\section*{Tunnelling rate of a single donor from force-microscope shift and damping}

\subsection*{Premises and conventions}

A conducting tip on a cantilever hangs above a silicon surface. A phosphorus donor below the surface exchanges single electrons with a doped layer, the reservoir. The model rests on these premises.

\begin{enumerate}
\item The donor has two charge states: ionised ($n=0$, one state) and neutral ($n=1$, two spin states of equal energy).
\item The reservoir is in equilibrium at temperature $T$. The energy $E$ of the donor electron is counted from its chemical potential.
\item The coupling to the cantilever displacement $z$ is linear: $E(z)=E_0+Az$, with constant $A$. The interaction energy $nAz$ puts a force $-An$ on the cantilever.
\item Tunnelling is a Markov process. Its rates follow the instantaneous $E$, evaluated on the mean path $z(t)$.
\item The oscillation is small: $|A|a\ll k_BT$ for amplitude $a$, and the rates vary little over the energy range $|A|a$.
\item The coupling and the intrinsic damping are weak, so that the complex cantilever frequency is needed to first order in each.
\end{enumerate}

The cantilever has effective mass $m$, angular frequency $\omega_0$ and intrinsic damping rate $\gamma_0$, defined by
\begin{equation}
m\left(\ddot z+\gamma_0\dot z+\omega_0^2 z\right)=-A\,p(t),\qquad p=\langle n\rangle .
\label{eom}
\end{equation}
With this convention the free amplitude decays as $e^{-\gamma t/2}$ and the energy as $e^{-\gamma t}$. The shift $\delta\omega$ is an angular frequency, negative for a lowered frequency. The added damping rate is $\delta\gamma=\gamma-\gamma_0$.

Both changes are counted from a reference state in which the donor is locked in one charge state. There $p$ is constant, the force in \eqref{eom} is constant, and it moves the rest position but leaves $\omega_0$ and $\gamma_0$ unchanged.

\subsection*{Step 1: relaxation of the occupation}

Let $R_+(E)$ be the rate of filling the ionised donor and $R_-(E)$ the rate of emptying the neutral one. Then
\begin{equation}
\dot p=R_+(1-p)-R_-p=-G(E)\,\bigl[p-P(E)\bigr],
\label{master}
\end{equation}
\begin{equation}
G=R_++R_-,\qquad P=\frac{R_+}{R_++R_-}.
\end{equation}
$G$ is the total relaxation rate and $P$ the stationary occupation. Detailed balance with two neutral states and one ionised state requires
\begin{equation}
\frac{R_+}{R_-}=2e^{-E/k_BT}
\quad\Rightarrow\quad
P=\frac{1}{1+\tfrac12e^{E/k_BT}} .
\end{equation}
Differentiation gives a positive susceptibility
\begin{equation}
\chi\equiv-\frac{dP}{dE}=\frac{P(1-P)}{k_BT}.
\label{chi}
\end{equation}

\subsection*{Step 2: linearisation}

Let $\bar z$ be the rest position at the working point, $\bar E=E(\bar z)$, $z=\bar z+x$ and $p=P(\bar E)+\delta p$. To first order in $x$,
\begin{equation}
p-P(E)=\delta p+\chi A x .
\end{equation}
This bracket is itself of first order. In \eqref{master} the prefactor is therefore needed to zeroth order, $G(\bar E)$:
\begin{equation}
\dot{\delta p}=-G\,(\delta p+\chi A x),\qquad G\equiv G(\bar E).
\label{lin}
\end{equation}
The variation of $G$ with energy drops out. The derivation needs no energy-independent rate; $G$ is the total rate at the working point.

\subsection*{Step 3: complex frequency of the cantilever}

Insert $x,\delta p\propto e^{st}$ into \eqref{lin}:
\begin{equation}
\delta p=-\chi A\,\frac{G}{G+s}\,x .
\end{equation}
The constant part of \eqref{eom} fixes $\bar z$. The remainder, divided by $m$, is
\begin{equation}
s^2+\gamma_0s+\omega_0^2-\kappa\,\frac{G}{G+s}=0,\qquad \kappa=\frac{A^2\chi}{m}.
\label{char}
\end{equation}
Without damping and coupling, $s=i\omega_0$. Put $s=i\omega_0+\delta s$ and keep first order in $\gamma_0$ and $\kappa$:
\begin{equation}
2i\omega_0\,\delta s+i\omega_0\gamma_0=\kappa\,\frac{G}{G+i\omega_0}
=\kappa\,\frac{G(G-i\omega_0)}{G^2+\omega_0^2}.
\end{equation}
Division by $2i\omega_0$ gives
\begin{equation}
\delta s=-\frac{\gamma_0}{2}-\frac{\kappa G}{2(G^2+\omega_0^2)}
-\frac{i\kappa G^2}{2\omega_0(G^2+\omega_0^2)} .
\end{equation}
By the convention for the decay, $\delta s=-(\gamma_0+\delta\gamma)/2+i\,\delta\omega$. Comparison of real and imaginary parts yields
\begin{equation}
\delta\omega=-\frac{\kappa}{2\omega_0}\,\frac{G^2}{G^2+\omega_0^2},
\qquad
\delta\gamma=\kappa\,\frac{G}{G^2+\omega_0^2}.
\label{shifts}
\end{equation}
The frequency falls and the damping rises, for either sign of $A$.

\subsection*{Step 4: the rate}

Both expressions in \eqref{shifts} carry the same factor $\kappa/(G^2+\omega_0^2)$. Their quotient is $\delta\omega/\delta\gamma=-G/(2\omega_0)$, hence
\begin{equation}
\boxed{\,G=-2\omega_0\,\frac{\delta\omega}{\delta\gamma}\,}
\label{result}
\end{equation}
The coupling $A$, the mass $m$ and the susceptibility $\chi$ cancel. Temperature is not needed to convert the two readings into $G$, although $G$ itself may depend on it.

The plot below shows $-\delta\omega$ and $\delta\gamma$ from \eqref{shifts} against $G/\omega_0$, in units of $\kappa/\omega_0$, with $\kappa$ and $\omega_0$ held fixed. The damping peaks at $G=\omega_0$ and falls off on both sides, while the size of the shift rises steadily and saturates for fast tunnelling. A damping value below the peak therefore fits two rates, one slow and one fast, and the shift tells them apart.

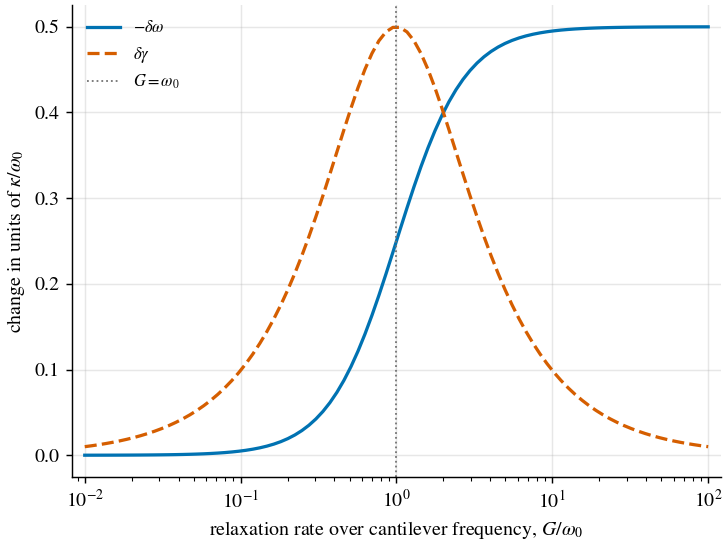

\subsection*{Step 5: the same quantities at constant amplitude}

Let a drive maintain $x=a\cos\omega t$. The periodic solution of \eqref{lin} is
\begin{equation}
\delta p=-\chi Aa\,\frac{G\,(G\cos\omega t+\omega\sin\omega t)}{G^2+\omega^2}.
\label{steady}
\end{equation}
Since $a\omega\sin\omega t=-\dot x$, the force on the cantilever becomes
\begin{equation}
-A\,\delta p=m\kappa\,\frac{G^2}{G^2+\omega^2}\,x-m\kappa\,\frac{G}{G^2+\omega^2}\,\dot x .
\end{equation}
The first term lowers the squared frequency by $\kappa G^2/(G^2+\omega^2)$. The second adds $\kappa G/(G^2+\omega^2)$ to the damping rate. At first order in $\kappa$, with the drive in phase with the velocity and thus $\omega\simeq\omega_0$, these are the changes in \eqref{shifts}.

The work done by the electron force in one cycle is
\begin{equation}
W=\oint(-A\,\delta p)\,dx=-\pi\chi A^2a^2\,\frac{G\omega}{G^2+\omega^2}=-\pi m\,\delta\gamma\,\omega a^2 ,
\end{equation}
with $\delta\gamma$ taken at $\omega$. It is negative: the cantilever loses energy because the occupation lags. From \eqref{steady} the lag angle $\varphi$ obeys $\tan\varphi=\omega/G$. At $\omega=\omega_0$, \eqref{result} states that $\tan\varphi=-\delta\gamma/(2\,\delta\omega)$.

\subsection*{Step 6: from total rate to tunnelling rate per spin}

Let $\Gamma$ be the tunnelling rate of one spin channel at the working point and $f=1/(1+e^{\bar E/k_BT})$ the Fermi factor. Either spin can fill the ionised donor; the one electron of the neutral donor can leave through its own spin channel:
\begin{equation}
R_+=2\Gamma f,\qquad R_-=\Gamma(1-f),\qquad G=\Gamma(1+f).
\end{equation}
These rates satisfy the detailed balance of step 1. The occupation is $P=2f/(1+f)$, so that $f=P/(2-P)$ and $1+f=2/(2-P)$. Therefore
\begin{equation}
\Gamma=\left(1-\frac P2\right)G .
\label{spin}
\end{equation}
Even for constant $\Gamma$ the total rate $G$ depends on energy, through $f$. By step 2 this does not alter \eqref{result}.

\subsection*{Numerical illustration: one phosphorus donor near a silicon surface}

The readings are made up for this exercise. The reservoir is at 4.2 K. The cantilever frequency is $\omega_0/2\pi=$ 50 kHz. The tip bias sets $P=$ 0.5. Relative to the locked donor, the frequency changes by −0.4 Hz. The amplitude decay time is 0.32 s with the donor locked and 0.14 s at the working point.

\emph{Damping.} The amplitude decays as $e^{-\gamma t/2}$, so $\gamma=2/\tau$ and
\begin{equation}
\delta\gamma=2\left(\frac1{\tau_1}-\frac1{\tau_0}\right).
\end{equation}
This gives $\delta\gamma=$ 8.04 s$^{-1}$.

\emph{Shift.} The angular shift is $2\pi$ times the frequency change: $\delta\omega=$ −2.51 s$^{-1}$.

\emph{Total rate.} Equation \eqref{result} gives $G=$ 1.97 × 10⁵ s$^{-1}$. The lag angle is 58.0 degrees.

\emph{Rate per spin.} Equation \eqref{spin} gives $\Gamma=$ 1.47 × 10⁵ s$^{-1}$. Equating $\Gamma$ with $G$ would overstate it by the factor 4/3.

\emph{Check of the expansion.} Solving \eqref{shifts} for the coupling gives
\begin{equation}
\kappa=-2\omega_0\,\delta\omega\left(1+\frac{\omega_0^2}{G^2}\right),
\end{equation}
or $\kappa/\omega_0^2=$ 5.69 × 10⁻⁵. Both this ratio and $\gamma_0/\omega_0$ are below 1/1000. Multiplied by $G+s$, \eqref{char} is a cubic in $s$. Its oscillating roots, computed without expansion in $\kappa$ or $\gamma_0$, yield a shift and a damping that \eqref{result} turns into 1.97 × 10⁵ s$^{-1}$. This agrees with the inserted $G$ within one part in 1000.

\emph{Check of small amplitude.} Take an assumed cantilever stiffness $m\omega_0^2=$ 20 N/m and a given initial amplitude $a=$ 10 pm. From $\kappa=A^2\chi/m$ and \eqref{chi},
\begin{equation}
|A|=\sqrt{\frac{\kappa\,m\,k_BT}{P(1-P)}} .
\end{equation}
The result is $|A|=$ 3.21 meV/nm, and $|A|a/k_BT=$ 0.0886, below one tenth. Stiffness and temperature enter this check; the value of $G$ was obtained without them.